Appendix: Response of the read-noise bias of a one-bit pixel

Question

A skipper-type silicon pixel is modelled as a one-bit photon counter. Its read noise is 0.10 electron rms, its threshold lies at 1/2 electron, and its mean exposure is H = 0.001 electron per frame. The exposure is estimated from the fraction of ones without correction for read noise. How do the sign and size of the resulting bias respond when one condition is changed and the others keep their values?

(a) The read noise rises to 0.15 electron rms.
(b) The number of averaged readings of each charge packet is doubled.
(c) The exposure rises to 0.01, to 1, or to 2 electrons per frame.
(d) The threshold rises to 0.55 or to 0.60 electron.

Premises and conventions

The number k of collected electrons is Poisson distributed with mean H, and every collected electron counts toward H. The reading is k plus independent Gaussian noise of zero mean and rms value s. Readings, noise and threshold θ are expressed in electrons. The bit is 1 if the reading exceeds θ, and 0 otherwise. The bit density D is the probability of a 1.

Without noise and with 0 < θ < 1, a 0 occurs when k = 0, so that 1 − D = exp(−H). The uncorrected estimate is therefore −ln(1 − D). With read noise present, its bias is defined as

B = −ln(1 − D) − H.

This is the offset that remains in the limit of many independent frames, where the observed fraction of ones tends to D. A positive B means an overestimated exposure.

The result to be used

Let φ(x) = exp(−x²/2)/√(2π), and let Q(x) = ½ erfc(x/√2) be the Gaussian probability above x standard deviations. An empty pixel gives a false 1 with probability a = Q(θ/s). A pixel with one electron gives a false 0 with probability b = Q((1 − θ)/s). In the nearest-level model, errors from k ≥ 2 are dropped. Zeros then come from empty pixels read correctly and from single electrons missed:

1 − D = exp(−H) (1 − a + bH).

Taking the logarithm gives

B = −ln(1 − a + bH) ≈ a − bH.   (1)

At θ = 1/2 both error probabilities equal ε = ½ erfc(1/(√8 s)), and hence

D = 1 − exp(−H) + ε(1 − H) exp(−H),
B = −ln[1 − ε(1 − H)] ≈ ε(1 − H).   (2)

The bias is positive below H = 1, zero at H = 1 and negative above it. The zero has a direct cause: at unit exposure the Poisson probabilities of zero and one electron are equal, so false ones and false zeros occur equally often.

Two approximations need bounds. First, write u = a − bH. The logarithmic series shows that B differs from u by at most u²/[2(1 − |u|)]. Over the cases treated here, the corresponding relative difference is at most 2.1 × 10⁻⁴, reached in case (a).

Second, the dropped errors add to the bracket 1 − a + bH the positive amount

r = Σ (H^k/k!) Q((k − θ)/s), summed over k ≥ 2.

Since Q decreases, r is at most Q((2 − θ)/s) [exp(H) − 1 − H]. Among the cases with H different from 1, the largest ratio of this bound to |a − bH| is 8.9 × 10⁻²⁷.

At H = 1 and θ = 1/2 the leading term vanishes and r remains. The zero of the full Poisson sum therefore lies below H = 1. At s = 0.10 its distance from 1 is less than Q(3/(2s)) [exp(1) − 2]/ε, which evaluates to 9.2 × 10⁻⁴⁵.

Reference state

The threshold is x = 1/(2s) = 5 standard deviations away from either neighbouring level. The error probability is ε = 2.87 × 10⁻⁷, and equation (2) gives B = 2.86 × 10⁻⁷ electron. Relative to H this is an overestimate of 0.0286 percent.

A tool for predicting sizes

For x > 0 the Gaussian tail obeys

x φ(x)/(1 + x²) < Q(x) < φ(x)/x.   (3)

When the distance to the threshold changes from x to x′ standard deviations, the leading tail forms give the error ratio

Q(x′)/Q(x) ≈ T = (x/x′) exp[(x² − x′²)/2].   (4)

By (3), the true ratio lies between T x′²/(1 + x′²) and T (1 + 1/x²).

(a) More read noise

Reasoning. At H = 0.001 nearly every frame is empty, since the probability of an empty pixel is exp(−H) = 0.9990. More noise creates more false ones, and there are few single electrons whose loss could compensate them. The bias must therefore stay positive and grow. The growth is steep because s enters through the exponent: the distance to the threshold shrinks from 5 to 3.33 standard deviations. Equation (4) predicts growth by a factor T = 1560, with the true factor between 1430 and 1620.

Calculation. The new error probability is 4.29 × 10⁻⁴, and B = 4.29 × 10⁻⁴ electron. The bias has grown by a factor of 1500. It now amounts to 42.9 percent of the exposure.

The local response shows the same steepness. Differentiating ln ε gives

d ln ε / d ln s = x φ(x)/Q(x),

which lies between x² and x² + 1 by (3). At the reference state it equals 25.9. For a sufficiently small change of noise, the relative change of the bias is thus 25.9 times the relative change of s.

The sign of this response depends on exposure. Since ε rises with s, equation (2) makes B rise with s for H < 1 and fall with s for H > 1. At H = 1 the nearest-level bias stays zero whatever the noise.

(b) Twice as many readings

Reasoning. The readings of one charge packet are taken to be nondestructive, with independent Gaussian noise of equal rms value. The variance of their mean is inversely proportional to their number. Doubling the number divides s by √2 and multiplies x² by 2. The bias remains positive, because H is still below 1, but it falls by a factor governed by exp(−x²/2) at the old x. Equation (4) predicts that a fraction T = 2.64 × 10⁻⁶ of the former bias remains.

Calculation. The noise becomes 0.0707 electron rms and the error probability 7.69 × 10⁻¹³. This gives B = 7.68 × 10⁻¹³ electron, a fraction 2.68 × 10⁻⁶ of the reference bias. The change B − B(reference) is −2.86 × 10⁻⁷ electron: doubling the readings removes almost the entire reference bias.

(c) More exposure

Reasoning. Exposure does not alter ε. It alters the balance between empty pixels, which can produce false ones, and singly occupied pixels, which can produce false zeros. By (2), the approximate bias falls along a straight line of slope −ε. A rise to H = 0.01 should hardly change the absolute bias, while the relative bias B/H should fall nearly in inverse proportion to H. At H = 1 the two errors cancel. At H = 2 single electrons are twice as probable as empty pixels, so the bias must be negative, with magnitude ε to first order.

Calculation. At H = 0.01 the bias is 2.84 × 10⁻⁷ electron, or 0.991 times the reference value. The relative bias falls from 0.0286 percent to 0.00284 percent. At H = 1 equation (2) gives B = 0. At H = 2 it gives B = −2.87 × 10⁻⁷ electron. The absolute error is then similar in size to that of the reference state, but the exposure is underestimated.

(d) A higher threshold

Reasoning. A higher threshold makes false ones rarer and missed electrons more frequent. Both changes lower a − bH, so the bias must fall. Its sign is no longer tied to H = 1: equation (1) places the zero at H = a/b. To locate the sign change, use the hazard φ/Q. By (3) it lies between x and x + 1/x, and it equals −d ln Q/dx. Integration from (1 − θ)/s to θ/s gives, for 1/2 < θ < 1,

[(1 − θ)/θ] exp[−(2θ − 1)/(2s²)] < a/b < exp[−(2θ − 1)/(2s²)].   (5)

At θ = 0.55 the lower bound is 0.00551, which exceeds H = 0.001. The bias is therefore still positive. At θ = 0.60 the upper bound is 4.54 × 10⁻⁵, which is below H. The bias has therefore become negative.

Applying (4) separately to a and b predicts the sizes. Relative to the reference bias, the new values should be 0.0540 at the first threshold and −0.109 at the second.

Calculation. At θ = 0.55 the probabilities are a = 1.90 × 10⁻⁸ and b = 3.40 × 10⁻⁶, and B = a − bH = 1.56 × 10⁻⁸ electron. This is 0.0544 times the reference bias. At θ = 0.60 they are a = 9.87 × 10⁻¹⁰ and b = 3.17 × 10⁻⁵, and B = −3.07 × 10⁻⁸ electron, or −0.107 times the reference bias.

The first-order bias vanishes between these settings, at θ = 0.5666 electron. The upper bound in (5) requires this balance point to lie below 1/2 + s² ln(1/H) = 0.5691 electron. The balance belongs to the chosen H: with θ held there, a larger exposure gives a negative bias and a smaller one a positive bias.

The falling curve of false ones, a, crosses the rising curve of missed electrons, bH, at the balance point θ = 0.5666 electron. Both terms of the first-order bias are plotted against the threshold, with the read noise held at 0.10 electron rms and the exposure at H = 0.001. To the left of the crossing false ones dominate and the bias is positive; to the right missed electrons dominate and it is negative.

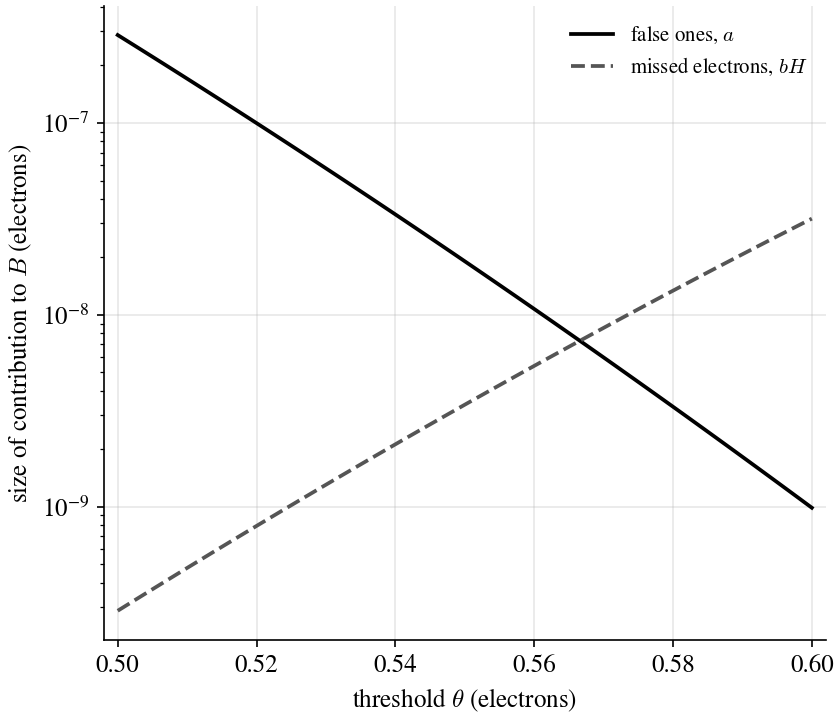

Summary of the responses

Each line gives the new bias and then its change from the reference state, both in electrons and to first order.

Noise 0.15 electron rms: 4.29 × 10⁻⁴; change 4.28 × 10⁻⁴.
Twice the readings: 7.68 × 10⁻¹³; change −2.86 × 10⁻⁷.
Exposure 0.01: 2.84 × 10⁻⁷; change −2.58 × 10⁻⁹.
Exposure 1: 0; change −2.86 × 10⁻⁷.
Exposure 2: −2.87 × 10⁻⁷; change −5.73 × 10⁻⁷.
Threshold 0.55 electron: 1.56 × 10⁻⁸; change −2.71 × 10⁻⁷.
Threshold 0.60 electron: −3.07 × 10⁻⁸; change −3.17 × 10⁻⁷.

Noise and averaging change the size of the bias through ε and leave its sign unchanged at fixed H < 1. Exposure changes the weights of the two errors and reverses the sign at H = 1 for the midpoint threshold. The threshold changes the two error probabilities in opposite directions and so moves the exposure at which they balance.